Appendix. Variance inflation and stability of run-to-run dose control

A1. The loop and the result

Lots are numbered k = 0, 1, 2, … . The linewidth error e_k is the mean linewidth of lot k minus its target, and u_k is the dose offset applied to that lot, in percent of the nominal dose. Linewidth is taken to be linear in dose:

e_k = β u_k + d + n_k.

Here β is the true dose sensitivity, d is a constant process offset, and n_k is the lot-to-lot noise. The noise is white: it has zero mean, variance σ², and no correlation between different lots. The error of each lot is measured without error of its own before the next lot is exposed.

The controller does not know β. It uses a model sensitivity β₀ ≠ 0 and integral action with gain g:

u_(k+1) = u_k − (g/β₀) e_k.

Both sensitivities carry their signs, so a line that narrows with rising dose has β < 0. Define

r = β/β₀,  κ = g r,  a = 1 − κ.

The ratio r is positive when the model has the right sign. It exceeds 1 when the process responds more strongly than the model predicts. The number κ is the fraction of an observed error that the next correction actually removes.

The loop is called stable if, with the noise switched off, the error tends to zero from every starting offset. The result has two parts.

(i) The loop is stable if and only if 0 < g r < 2.

(ii) In a stable loop the variance of e_k tends to

V = σ² · 2/(2 − g r).

With the dose held fixed the variance is σ², so feedback multiplies it by 2/(2 − g r).

The steady variance factor V/σ² is plotted against g r for white noise, together with its value of 1 at fixed dose. It stays close to 1 while g r is small, reaches 2 at g r = 1, and rises ever more steeply towards the stability limit g r = 2.

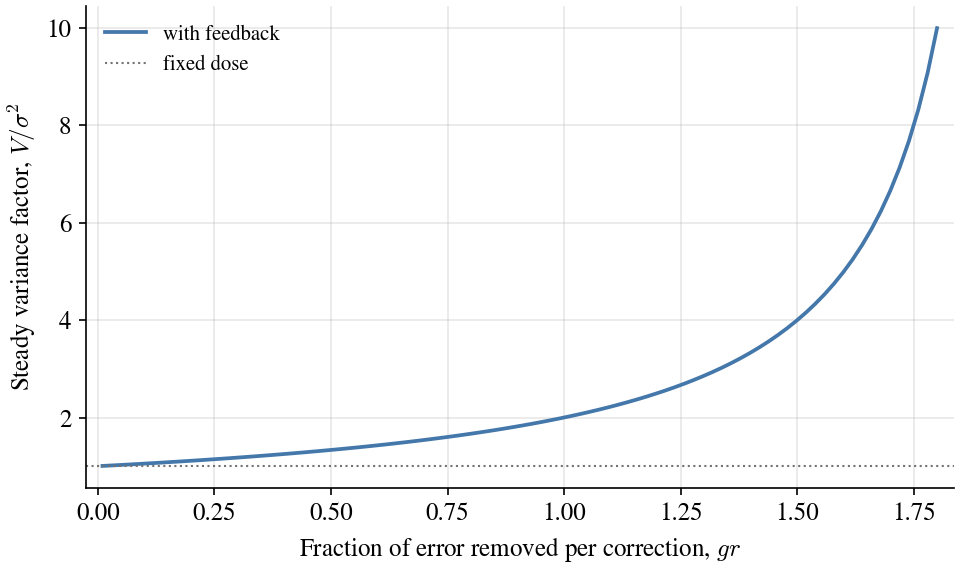

A2. First derivation: balance of variance from lot to lot

Split the error into the part set by the dose and the fresh noise:

x_k = β u_k + d,  e_k = x_k + n_k.

Multiply the control law by β and add d. Since β g/β₀ = κ,

x_(k+1) = x_k − κ (x_k + n_k) = a x_k − κ n_k.

Stability. Without noise, x_k = a^k x₀. This tends to zero for every x₀ if and only if |a| < 1, that is −1 < 1 − κ < 1, or 0 < κ < 2. This is part (i).

Mean. The starting offset x₀ is a fixed number. The noise has zero mean, so the mean of x_k is a^k x₀, and it vanishes in the long run when the loop is stable.

Variance. Let P_k be the variance of x_k, with P₀ = 0. The recursion shows that x_k is built from n₀, …, n_(k−1). It is therefore uncorrelated with n_k, and the variances of the two terms add:

P_(k+1) = a² P_k + κ² σ².

For a stable loop a² < 1, and the recursion has one fixed point,

P = κ² σ²/(1 − a²).

The denominator is 1 − (1 − κ)² = κ(2 − κ), which gives

P = σ² κ/(2 − κ).

Subtracting the fixed-point equation from the recursion gives P_(k+1) − P = a² (P_k − P). With P₀ = 0 this yields

P_k = P [1 − a^(2k)],

so P_k tends to P. The error e_k is the sum of the uncorrelated parts x_k and n_k, and its variance is

V_k = σ² + P_k = σ² {1 + [κ/(2 − κ)] [1 − a^(2k)]}.

As k grows this tends to

V = σ² [1 + κ/(2 − κ)] = 2σ²/(2 − κ),

which is part (ii).

The origin of the inflation is visible in the split. The controller moves the dose in answer to noise that does not recur. The movement is uncorrelated with the noise of the next lot, cancels none of it, and adds its own variance P.

The edges of the stable range follow from the same recursion. At κ = 2, a² = 1 and P_k = 4kσ², which grows without bound. For κ < 0 or κ > 2, a² > 1 and P_k grows geometrically. At κ = 0 the variance stays at σ², but the offset x₀ is never corrected, so the loop is not stable in the sense defined above.

A3. Second derivation: filtering of the noise spectrum

This route does not follow a state from lot to lot. It treats the whole loop as a filter that turns the uncorrected error into the controlled one.

Summing the control law from the first lot gives

u_k = u₀ − (g/β₀) (e₀ + e₁ + … + e_(k−1)).

Let w_k = β u₀ + d + n_k be the error that lot k would have at the fixed starting dose. Then

e_k = w_k − κ (e₀ + e₁ + … + e_(k−1)).

Introduce the power series E(ζ) = Σ e_k ζ^k and W(ζ) = Σ w_k ζ^k, with k running from 0. The series of the partial sums e₀ + … + e_(k−1) is ζE(ζ)/(1 − ζ), because multiplication by 1/(1 − ζ) accumulates coefficients and multiplication by ζ delays them by one lot. Hence

E = W − κ ζ E/(1 − ζ),

and solving for E gives

E(ζ) = H(ζ) W(ζ),  H(ζ) = (1 − ζ)/(1 − aζ).

Stability. Without noise, w_k equals the constant x₀ = β u₀ + d, so W = x₀/(1 − ζ) and

E(ζ) = x₀/(1 − aζ).

Take x₀ ≠ 0. If |a| < 1, this function is analytic in a disc of radius greater than 1, and its coefficients e_k tend to zero. If |a| > 1, it has a pole at ζ = 1/a inside the unit circle. A series whose coefficients tend to zero converges everywhere inside that circle, so here the errors cannot tend to zero. If |a| = 1, put ζ = ρ/a with 0 < ρ < 1. Then (1 − ρ)E = x₀ for every ρ. Coefficients tending to zero would make (1 − ρ)E tend to zero as ρ → 1, which is a contradiction. The condition is again |a| < 1, or 0 < κ < 2.

Variance. Write H(ζ) = Σ h_j ζ^j. The random part of e_k is the sum of h_j n_(k−j) over j from 0 to k. For white noise its variance is σ² (h₀² + … + h_k²). In a stable loop the series for H converges absolutely on the unit circle, and Parseval's theorem gives the limit

V = σ² (1/2π) ∫ |H|² dω,  ω from −π to π,

where ζ = exp(−iω) and ω is the angular frequency per lot. The squared magnitude is

|H|² = (2 − 2 cos ω)/(1 − 2a cos ω + a²).

To integrate it, set q = a exp(iω), so that |q| < 1. The real part of (1 + q)/(1 − q) is (1 − a²)/(1 − 2a cos ω + a²). The expansion (1 + q)/(1 − q) = 1 + 2q + 2q² + … has the real part 1 + 2a cos ω + 2a² cos 2ω + … . Therefore

1/(1 − 2a cos ω + a²) = [1 + 2a cos ω + 2a² cos 2ω + …]/(1 − a²).

Averaged over a full period, the bracket gives 1. Multiplied by cos ω and averaged, it gives a, since the average of cos² ω is 1/2 and the other products average to zero. The average of |H|² is thus

(2 − 2a)/(1 − a²) = 2/(1 + a) = 2/(2 − κ),

and V = 2σ²/(2 − κ), as before.

The spectrum also shows where the added variance sits. Subtracting 1 from |H|² gives

|H|² − 1 = κ (2 − κ − 2 cos ω)/(1 − 2a cos ω + a²).

In a stable loop this is negative for cos ω > 1 − κ/2 and positive for cos ω < 1 − κ/2. Slow components are attenuated and fast ones amplified. White noise has equal power at all frequencies, and for it the amplification outweighs the attenuation.

A4. What each route assumes

Both routes share the premises of A1: linewidth linear in dose, a constant offset d, one correction per lot with a delay of one lot, error-free measurement, and no limit on the dose offset. Both use means and variances alone, so neither needs a Gaussian distribution.

The first route needs n_k to be uncorrelated with all earlier noise. That is what removes the cross term between x_k and n_k. It does not need a constant gain or a constant noise variance until the fixed point is taken. If κ_k and σ_k² vary from lot to lot in a prescribed way, the same step gives

P_(k+1) = (1 − κ_k)² P_k + κ_k² σ_k².

The second route needs a constant κ from the start, since otherwise the loop is not a fixed filter H. It needs whiteness at a later point, where the variance is written as σ² Σ h_j². For stationary noise with correlation between lots, the filter remains valid and the sum changes.

Take noise of variance σ² whose correlation between lots m apart is c^m, with |c| < 1. The coefficients of H are h₀ = 1 and h_j = −κ a^(j−1) for j ≥ 1. For m ≥ 1 the sum of h_j h_(j+m) over j is

−κ a^(m−1) + κ² a^m/(1 − a²) = −κ a^(m−1)/(1 + a).

Adding the terms for m and −m to the white-noise term gives the variance factor

[2/(1 + a)] [1 − κc/(1 − ac)] = 2(1 − c)/{(2 − κ)[1 − (1 − κ)c]}.

At c = 0 this returns 2/(2 − κ). Setting it below 1 and clearing the positive denominators leaves c(3 − κ) > 1. Feedback thus lowers the steady variance when c > 1/(3 − κ) and raises it when c < 1/(3 − κ). The inflation in part (ii) belongs to the white-noise premise, whereas the stability condition does not involve the noise.

A5. A low-volume product with a poorly known sensitivity

Let the gain be g = 0.1. The ratio r is assumed to lie between 0.4 and 2.5, with 1 for a correct model. The noise is assumed to have σ = 0.6 nm, the model sensitivity is assumed to be β₀ = −1.5 nm per percent, and the first lot is assumed to have a mean offset x₀ = 2 nm. These are parameters of a model process, and the numbers below belong to that model.

Stability requires r < 2/g = 20. The whole assumed range of r meets this condition.

A short product run may end before the steady state is reached, so the table includes the lot that follows N = 12 corrections. Its mean offset is a^N x₀, and its root-mean-square (rms) error is the square root of V_N + (a^N x₀)². The last column is the steady standard deviation of the dose offset, √P/|β|, which equals (σ/|β₀|) √{g/[r(2 − g r)]}.

r | g r | steady variance factor | mean offset after N corrections (nm) | rms error after N corrections (nm) | dose scatter (percent)
0.4 | 0.0400 | 1.020 | 1.23 | 1.37 | 0.143
1 | 0.100 | 1.053 | 0.565 | 0.835 | 0.0918
2.5 | 0.250 | 1.143 | 0.0634 | 0.645 | 0.0605

At the fixed starting dose the rms error would be 2.09 nm for every lot.

The two ends of the range carry different penalties. The variance factor rises with r, so its largest value belongs to r = 2.5. The remaining offset is largest at r = 0.4, where the loop is slowest. There it still exceeds σ after N corrections, and the rms error is the largest of the three cases.

Whether feedback pays off can be decided without knowing the length of the run. After k ≥ 1 corrections, the mean-square error minus its value at fixed dose is

a^(2k) x₀² + P[1 − a^(2k)] − x₀² = [1 − a^(2k)] (P − x₀²).

In a stable loop the first factor is positive. Feedback therefore lowers the mean-square error of every lot after the first if |x₀| > √P, and raises it if |x₀| < √P. The threshold is

√P = σ √[g r/(2 − g r)].

It increases with r, and its largest value in the assumed range is 0.227 nm. The assumed starting offset lies above it, so feedback helps this product for every r in the range.

The spectrum gives a matching time scale. For r = 1, the loop attenuates disturbances with periods longer than 2π/arccos(1 − κ/2) = 19.8 lots and amplifies shorter ones.

Uncertainty in r also affects the expected variance. The second derivative of 2/(2 − g r) with respect to r is 4g²/(2 − g r)³, which is positive in the stable range. By Jensen's inequality, the factor averaged over a spread of r is at least as large as the factor at the mean r. A linewidth budget that inserts the mean sensitivity therefore does not overstate the expected steady variance.

A budget that must hold throughout the range uses its upper end r_max. If the variance factor may not exceed F > 1, then 2/(2 − g r_max) ≤ F gives

g ≤ (2 − 2/F)/r_max.

For an assumed ceiling F = 1.2 and r_max = 2.5, the largest permitted gain is 0.133. The chosen gain g = 0.1 satisfies this limit.